# Compressibility and a characteristic speed

Compressibility is found by squeezing a gas and waiting; inertia is found by pushing it too briefly for pressure to act. Both are limits of one function, the density response $\chi_0(q,i\omega)$. Consider a uniform gas of non-interacting electrons at zero temperature, with density $n$, Fermi wave number $k_F$ and free-electron compressibility $\kappa_{free}$. In atomic units the Fermi velocity is $v_F=k_F$. The imaginary frequency $i\omega$ describes a potential that grows as $e^{\omega t}$, here with $\omega=0.001\,k_F^2$. The figure shows the response, calculated from the exact formula, as the wavelength is varied at this fixed rate.

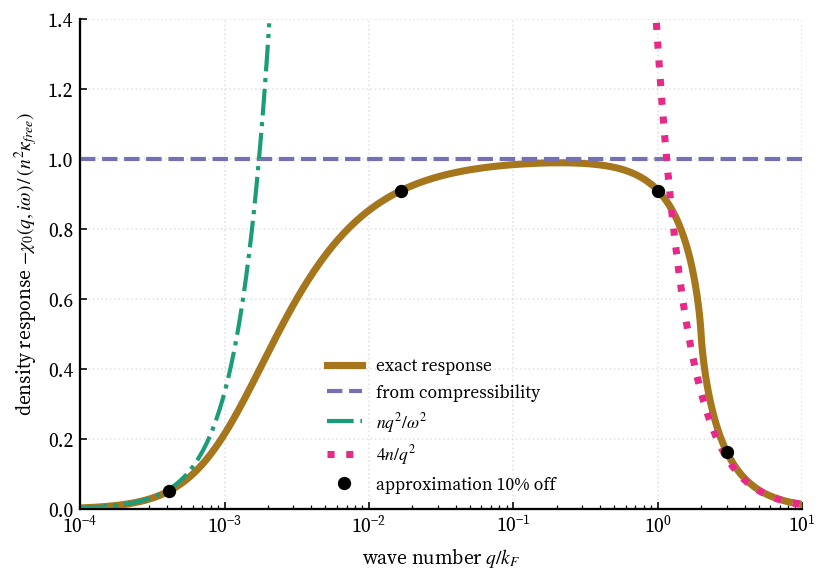

On the left, the solid curve follows the dash-dotted line $nq^2/\omega^2$, which contains the electron's inertia but no pressure. On the plateau it approaches the dashed line, which contains the compressibility but no inertia. Find the wave number $q_\times$ at which these two limiting lines cross. There $nq_\times^2/\omega^2=n^2\kappa_{free}$, so

$$c=\frac{\omega}{q_\times}=\frac{1}{\sqrt{n\kappa_{free}}}.$$

Dividing $0.001\,k_F^2$ by the value read from the axis gives a speed slightly below $0.6\,v_F$, in agreement with $v_F/\sqrt3$. This is Newton's formula for the speed of sound: a static stiffness and an inertial response together fix a velocity.

Whether the gas behaves as a fluid with this sound speed is a separate question, and the solid curve answers it. A fluid in local equilibrium would respond as

$$-\frac{\chi_{fluid}}{n^2\kappa_{free}}=\frac{1}{1+(q_\times/q)^2},$$

which has the same two limits and equals one half at $q_\times$. Go straight down from the crossing to the solid curve and compare its height with one half.

The two also approach the plateau by different laws. The fluid's shortfall from the dashed line would shrink as $1/q^2$; that of the electrons shrinks only as $1/q$. The black point on the rising side lies almost a factor of ten to the right of $q_\times$, where the fluid would be only about 1% short of the dashed line. The electrons are not in local equilibrium, because without collisions each must cross the wave by its own motion. Those moving nearly parallel to the wave fronts cross too slowly. They occupy a share of the Fermi surface of order $\omega/(v_Fq)$, and for $\omega/v_F\ll q\ll k_F$ the shortfall is

$$1+\frac{\chi_0}{n^2\kappa_{free}}\simeq\frac{\pi}{2}\,\frac{\omega}{v_Fq}.$$

At $q=0.017\,k_F$ this gives 0.09, which can be checked against the height of the point. The term linear in $\omega/q$ is the imaginary-frequency form of Landau damping. Thus the two limits determine the speed $c$, while the path between them shows that this gas carries no hydrodynamic sound.